# An ion that gains $p_{1/2}$ while losing an electron

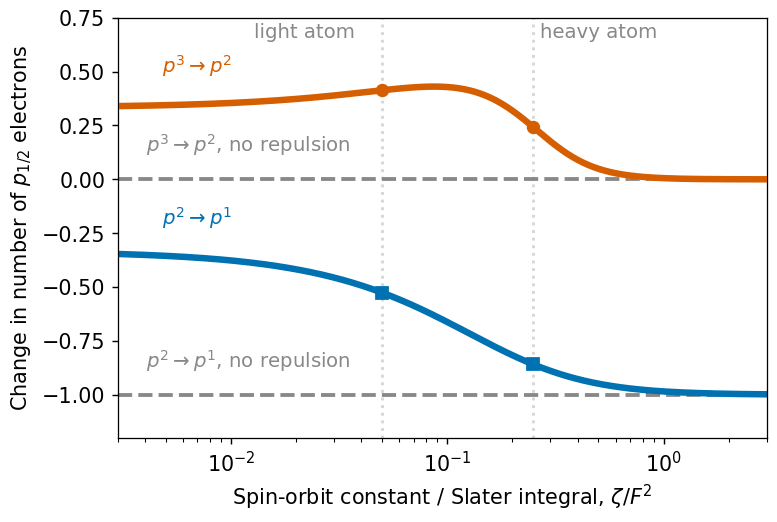

Following one heavy model atom down its dotted line: $p^3$, then $p^2$, then $p^1$, each in its ground state. The model keeps only the states of the open p shell, with repulsion (Slater integral $F^2$) and spin-orbit coupling ($\zeta$) in the same ratio at every stage.

The orange circle is above zero. One electron has left, and the average number of $p_{1/2}$ electrons has gone up.

**Bookkeeping, backwards.** The final $p^1$ ion holds exactly one $p_{1/2}$ electron. The blue square is at about −0.85, so $p^2$ held 1.85. Taking off the height of the orange circle gives about 1.6 for the starting atom. The $p_{3/2}$ population therefore fell from 1.4 to 0.15 in the first step: more than one electron's worth, for one electron removed. The remaining pair must have rearranged.

## Is repulsion holding $p_{1/2}$ down in $p^3$?

Test it where repulsion dominates, at the far left. There $p^3$ is $^4S$: three parallel spins, one in each p orbital. With no orbital moment, its first-order spin-orbit energy is zero. The $p^2$ ion is $^3P_0$, with energy $-\zeta$.

A $p_{1/2}$ electron contributes $-\zeta$, a $p_{3/2}$ electron $+\tfrac12\zeta$. For $N$ electrons in $p_{1/2}$:

$$p^3:\; -N+\tfrac12(3-N)=0 \;\Rightarrow\; N=1$$

$$p^2:\; -N+\tfrac12(2-N)=-1 \;\Rightarrow\; N=\tfrac43$$

So the first removal should add a third of an electron and the second should take it away again. The left ends of the two curves agree, mirrored about zero.

So the half-filled shell does hold $p_{1/2}$ down, and removing one electron loosens that hold. Even a very weak $\zeta$ leaves the step finite, because it only has to select $J=0$ from the $^3P$ levels. To lose the gain, go right, to where orange meets its dashed line: there spin-orbit coupling has already filled $p_{1/2}$ in the atom, and the departing electron is simply a $p_{3/2}$ one.